# Breakthrough area rule for precursor uptake

## Statement and conventions

A carrier gas brings WF₆ to a bed of hydroxylated zirconia powder. The model bed binds the precursor irreversibly at its surface hydroxyls,

$$
n\,(\text{–OH}) + \mathrm{WF_6} \;\rightarrow\; (\text{–O–})_n\mathrm{WF}_{6-n} + n\,\mathrm{HF},
$$

and uptake ends when the accessible sites are used up. The symbols are:

- $c$ is the number of WF₆ molecules per volume of gas. Released HF is not counted in it.
- $Q$ is the volumetric flow at the temperature and pressure of the bed. It is constant in time and equal at inlet and outlet.
- $V_{\rm gas}$ is the gas volume between the inlet plane and the outlet plane, including the voids between grains and their open pores. It is taken as constant during the dose.
- $A$ is the accessible surface area, and $q$ is the number of WF₆ molecules bound per area at saturation. The number $q$ is taken as fixed by the sites.

Before $t=0$ the gas space holds no WF₆ and the surface has bound none. From $t=0$ on, WF₆ crosses the inlet plane at the net rate $Qc_0$. It leaves through the outlet plane at the rate $Qc_{\rm out}(t)$, which defines $c_{\rm out}$ as the flow-averaged outlet concentration. The breakthrough area is

$$
I=\int_0^\infty\left(1-\frac{c_{\rm out}(t)}{c_0}\right)dt ,
$$

and the rule states

$$
\boxed{\,I=\frac{V_{\rm gas}}{Q}+\frac{qA}{Qc_0}\,}
$$

Neither a rate constant nor a dispersion coefficient appears on the right. Both terms are times: the first is the time the flow needs to supply one gas volume, the second is the time the feed needs to supply the molecules that the surface binds.

## First derivation: the inventory of the bed

Let $N_g(t)$ be the number of WF₆ molecules in the gas space and $N_s(t)$ the number bound by the surface. A molecule that has entered is in the gas, is bound, or has left. Hence

$$
\frac{dN_g}{dt}+\frac{dN_s}{dt}=Qc_0-Qc_{\rm out}(t).
$$

Both inventories are zero at $t=0$. Integration up to a time $t$ and division by $Qc_0$ give

$$
I(t)\equiv\int_0^{t}\left(1-\frac{c_{\rm out}(t')}{c_0}\right)dt'
=\frac{N_g(t)+N_s(t)}{Qc_0}.
$$

This holds at every stage of the dose. The area accumulated so far measures the molecules held so far, in the gas and on the surface together.

Now let $t\to\infty$. The surface saturates, so $N_s\to qA$. With uptake ended, the feed displaces the earlier gas until the whole gas space has the feed concentration, so $N_g\to c_0V_{\rm gas}$. Both terms on the right have finite limits, so the integral converges, and

$$
I=\frac{c_0V_{\rm gas}+qA}{Qc_0}=\frac{V_{\rm gas}}{Q}+\frac{qA}{Qc_0}.
$$

The path by which $N_g$ and $N_s$ reach their limits has dropped out. Kinetics and dispersion shape the curve $c_{\rm out}(t)$, while the two final inventories fix its area.

## Second derivation: exit times and missing molecules

The second route follows how long molecules take to leave. It uses no final inventory of the gas. The gas term comes from a mean exit time, and the surface term from the exits that uptake cancels.

### Splitting the outlet signal

Let the gas space $\Omega$ have a steady velocity field $\mathbf v$ with $\nabla\cdot\mathbf v=0$ and a diffusivity $D(\mathbf r)>0$ that does not depend on $c$. Then

$$
\frac{\partial c}{\partial t}=-\nabla\cdot\mathbf j,\qquad \mathbf j=\mathbf v c-D\nabla c .
$$

With $\mathbf n$ the normal pointing out of $\Omega$, the boundary conditions are:

- inlet: $-\mathbf j\cdot\mathbf n=v_{\rm in}c_0$, where $v_{\rm in}=-\mathbf v\cdot\mathbf n$ and $\int_{\rm in}v_{\rm in}\,dS=Q$;
- outlet: $\mathbf n\cdot\nabla c=0$, so that the outflow per area is $v_nc$ with $v_n=\mathbf v\cdot\mathbf n$;
- container walls: $\mathbf v\cdot\mathbf n=0$ and $\mathbf j\cdot\mathbf n=0$;
- powder surface: $\mathbf v\cdot\mathbf n=0$ and $\mathbf j\cdot\mathbf n=r(\mathbf s,t)\ge0$, the uptake rate per area at the surface point $\mathbf s$.

The rate $r$ may depend on $c$ and on coverage in any nonlinear way. Once the process has run, $r(\mathbf s,t)$ is a definite function, and the transport equation is linear in $c$ with $r$ as a prescribed boundary flux. The solution is therefore a difference of two fields. One is the concentration without uptake. The other is the field of missing molecules, released from the powder surface at the rate $r$ with no feed at the inlet.

Let $E(\tau|\mathbf r)$ be the probability density of the exit time $\tau$ of an unreactive tracer molecule that starts at $\mathbf r$. Every tracer molecule is taken to leave eventually, with a finite mean exit time, so $\int_0^\infty E\,d\tau=1$. Let $F(\tau)$ be the probability that a tracer molecule fed through the inlet, with starting points weighted by $v_{\rm in}$, has left within $\tau$. Then

$$
Qc_{\rm out}(t)=Qc_0F(t)-\int_{A}dS\int_0^t dt'\,r(\mathbf s,t')\,E(t-t'|\mathbf s).
$$

Rearrangement and integration over $t$ give

$$
I=\int_0^\infty[1-F(t)]\,dt+\frac{1}{Qc_0}\int_A dS\int_0^\infty dt'\,r(\mathbf s,t')\int_0^\infty E(\tau|\mathbf s)\,d\tau .
$$

The order of integration may be exchanged because $r$ and $E$ are nonnegative. The last integral is 1: each bound molecule cancels one later exit, wherever and whenever it was bound. The remaining integral of $r$ over time and area is $qA$. The second term is thus $qA/(Qc_0)$.

### The mean exit time

The first term is the mean exit time $\bar T$ of molecules fed through the inlet. To find it, let $\Sigma(\tau|\mathbf r)$ be the probability that a tracer molecule started at $\mathbf r$ is still in $\Omega$ after $\tau$. Take any tracer cloud $g(\mathbf r,t)$ that evolves without feed or uptake. The number that remains at a fixed time $t$ can be computed from the cloud at any earlier time $t'$, so

$$
\int_\Omega g(\mathbf r,t')\,\Sigma(t-t'|\mathbf r)\,dV
$$

does not depend on $t'$. Setting its derivative with respect to $t'$ to zero and integrating by parts gives

$$
\int_\Omega g\left[\mathbf v\cdot\nabla\Sigma+\nabla\cdot(D\nabla\Sigma)-\frac{\partial\Sigma}{\partial\tau}\right]dV
-\oint\left[\Sigma\,\mathbf j_g\cdot\mathbf n+g\,D\,\mathbf n\cdot\nabla\Sigma\right]dS=0,
$$

with $\mathbf j_g=\mathbf v g-D\nabla g$. At the outlet $\mathbf j_g\cdot\mathbf n=v_ng$; on the rest of the boundary $\mathbf j_g\cdot\mathbf n=0$. As $g$ is arbitrary, it follows that

$$
\frac{\partial\Sigma}{\partial\tau}=\mathbf v\cdot\nabla\Sigma+\nabla\cdot(D\nabla\Sigma),
$$

with $v_n\Sigma+D\,\mathbf n\cdot\nabla\Sigma=0$ at the outlet and $\mathbf n\cdot\nabla\Sigma=0$ elsewhere on the boundary.

The mean exit time from $\mathbf r$ is $T(\mathbf r)=\int_0^\infty\Sigma\,d\tau$. Since $\Sigma$ falls from 1 to 0, integration over $\tau$ yields

$$
\mathbf v\cdot\nabla T+\nabla\cdot(D\nabla T)=-1,
$$

and $T$ obeys the same boundary conditions as $\Sigma$. Integrate over $\Omega$ and use $\nabla\cdot\mathbf v=0$:

$$
\oint\left(\mathbf v\cdot\mathbf n\,T+D\,\mathbf n\cdot\nabla T\right)dS=-V_{\rm gas}.
$$

The outlet, the walls and the powder surface contribute nothing. The inlet contributes $-\int_{\rm in}v_{\rm in}T\,dS=-Q\bar T$. Therefore $\bar T=V_{\rm gas}/Q$, and

$$
I=\frac{V_{\rm gas}}{Q}+\frac{qA}{Qc_0}.
$$

A one-dimensional gas space of length $L$ with constant $v$ and $D$ shows how dispersion cancels. There the equation and its boundary conditions give

$$
T(x)=\frac{L-x}{v}+\frac{D}{v^2}\left(1-e^{-vx/D}\right).
$$

Dispersion changes the mean exit time from every interior point, yet $T(0)=L/v$ at the inlet.

## What each route assumes

Both routes share these premises: constant and equal $Q$ at the two planes, constant $V_{\rm gas}$, a clean start, a net feed rate $Qc_0$, an outflow $Qc_{\rm out}$, and a finite final uptake $qA$. Beyond these they differ.

| | Inventory route | Exit-time route |
|---|---|---|
| Transport inside the bed | any law that leads to the stated final state | linear, with steady $\mathbf v$, $\nabla\cdot\mathbf v=0$, and $D$ independent of $c$ |
| Source of the gas term | premise that the gas space ends at $c_0$ throughout | premise that every tracer molecule leaves, with finite mean exit time |
| Source of the surface term | final number of bound molecules | one cancelled exit per bound molecule |
| Use of irreversibility | none in the balance | $r\ge0$ justifies the exchange of integrals |

The inventory route thus admits a diffusivity that changes with composition, which the exit-time route excludes. The exit-time route in turn derives the gas term from the motion of molecules, where the inventory route takes the final gas concentration as a premise.

## The inlet condition matters

The premise of a net feed rate $Qc_0$ cannot be replaced by a fixed concentration $c=c_0$ at the inlet plane when dispersion acts there. Take the one-dimensional gas space again, with the surface spread evenly along it. Define $W(x)=\int_0^\infty[c_0-c(x,t)]\,dt$. Integrating the local balance over time gives

$$
vW'-DW''=w,\qquad w=c_0+\frac{qA}{V_{\rm gas}},\qquad W'(L)=0 .
$$

The breakthrough area is $I=W(L)/c_0$. With the feed rate prescribed, $vW(0)-DW'(0)=0$, and the solution is

$$
W(x)=\frac{w}{v}\left[x+\frac{D}{v}\left(1-e^{-v(L-x)/D}\right)\right],\qquad W(L)=\frac{wL}{v},
$$

which is the rule, because $L/v=V_{\rm gas}/Q$. With $c=c_0$ imposed at the plane, $W(0)=0$ and

$$
W(L)=\frac{wL}{v}\left[1-\frac{1-e^{-P}}{P}\right],\qquad P=\frac{vL}{D}.
$$

The area is now smaller, because diffusion carries additional WF₆ across the inlet plane that $Qc_0$ does not count. For an assumed $P=$ 20 the fractional shortfall is 0.0500.

## A solved breakthrough curve

Plug flow with site-limited kinetics allows a direct check. Let $\theta$ be the fraction of $q$ already bound, with $\partial\theta/\partial t=kc(1-\theta)$ and no dispersion. The gas balance is

$$
\frac{\partial c}{\partial t}+v\frac{\partial c}{\partial x}=-\frac{qA}{V_{\rm gas}}\frac{\partial\theta}{\partial t}.
$$

Use $u=c/c_0$, the scaled time $s=kc_0(t-x/v)$ and the scaled depth $z=kqAx/(V_{\rm gas}v)$. Behind the gas front, where $s>0$,

$$
\frac{\partial u}{\partial z}=-u(1-\theta),\qquad \frac{\partial\theta}{\partial s}=u(1-\theta).
$$

With $u=1$ at $z=0$ and $\theta=0$ at $s=0$, the solution is

$$
u=\frac{e^{s}}{e^{s}+e^{z}-1},\qquad 1-\theta=\frac{e^{z}}{e^{s}+e^{z}-1},
$$

as substitution confirms. At the outlet $z=\xi=kqA/Q$. Before the gas front arrives, $c_{\rm out}=0$, which contributes $V_{\rm gas}/Q$ to the area. The rest is

$$
\frac{1}{kc_0}\int_0^\infty\frac{e^\xi-1}{e^s+e^\xi-1}\,ds=\frac{\xi}{kc_0}=\frac{qA}{Qc_0}.
$$

The rate constant cancels, as the rule requires.

### Numbers for a model bed

Let the bed be at 473 K with a WF₆ partial pressure of 10 Pa in the feed. The ideal-gas law $c_0=p_0/(k_{\rm B}T)$ gives 1.53 × 10²¹ molecules per m³. The flow is 100 cm³/s and the gas volume 50 cm³. The powder mass is 1 g, with an assumed specific area of 20 m²/g and an assumed saturation uptake of 2 molecules per nm². Then

- the gas term $V_{\rm gas}/Q$ is 0.500 s;
- the surface term $qA/(Qc_0)$ is 261 s;
- the breakthrough area is 262 s.

For three assumed values of $\xi$, the table lists the time at which $c_{\rm out}/c_0$ reaches 0.9, and the area found by numerical integration of the solved curve.

| $\xi$ | time to reach that ratio (s) | area (s) |
|---|---|---|
| 2 | 530 | 262 |
| 5 | 376 | 262 |
| 20 | 290 | 262 |

Across the three tabulated cases, faster kinetics bring the chosen ratio forward in time and leave the area unchanged.

Slower and faster uptake, with $\xi=$ 2, 5 and 20, are compared in the solved outlet curves, plotted against the time since the gas front reached the outlet, in units of the fixed surface term $qA/(Qc_0)$. A larger $\xi$ lowers the early outlet signal and steepens the later rise. The area between each complete curve and $c_{\rm out}/c_0=1$ is the same as for a sharp step at the marked time.

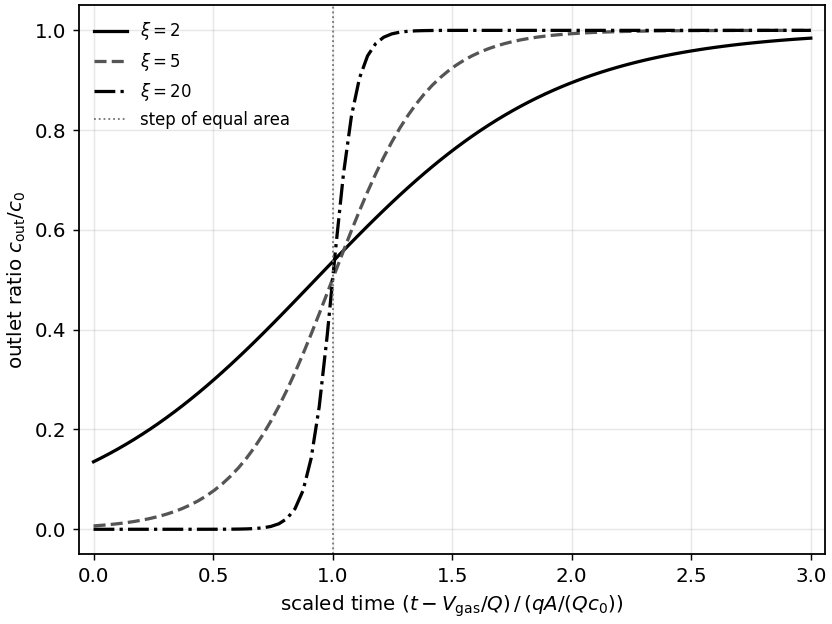

## Problems

**1. Uptake from two doses.** A bed is dosed to saturation, purged of gas-phase WF₆ without restoring any sites, and dosed again at the same $Q$ and $c_0$. The two breakthrough areas are $I_1=$ 250 s and $I_2=$ 0.6 s. Find $q$ for the flow, feed and surface area of the model bed above.

*Solution.* In the second dose the surface binds nothing, so $I_2=V_{\rm gas}/Q$. Subtraction removes the gas volume:

$$
q=\frac{Qc_0(I_1-I_2)}{A}.
$$

The result is 1.91 molecules per nm². It rests on the assumed specific area.

**2. A perfectly mixed bed.** The gas space is uniform at all times, so $c=c_{\rm out}$. The surface binds WF₆ at the constant total rate $\rho Qc_0$, with $0<\rho<1$, until it saturates. Verify the rule.

*Solution.* Let $y=Qt/V_{\rm gas}$, and let saturation occur at $y_s$. The deficit $\delta=1-c_{\rm out}/c_0$ obeys $d\delta/dy=-\delta+\rho$ before saturation and $d\delta/dy=-\delta$ after it, with $\delta(0)=1$. Thus

$$
\delta=e^{-y}+\rho(1-e^{-y})\quad(y<y_s),\qquad
\delta=\delta(y_s)\,e^{-(y-y_s)}\quad(y>y_s).
$$

The two parts integrate to

$$
\left[(1-e^{-y_s})+\rho(y_s-1+e^{-y_s})\right]+\left[e^{-y_s}+\rho(1-e^{-y_s})\right]=1+\rho y_s .
$$

The bound number is $qA=\rho Qc_0\,(V_{\rm gas}y_s/Q)$, so $\rho y_s=qA/(c_0V_{\rm gas})$. Multiplication by $V_{\rm gas}/Q$ returns $I=V_{\rm gas}/Q+qA/(Qc_0)$.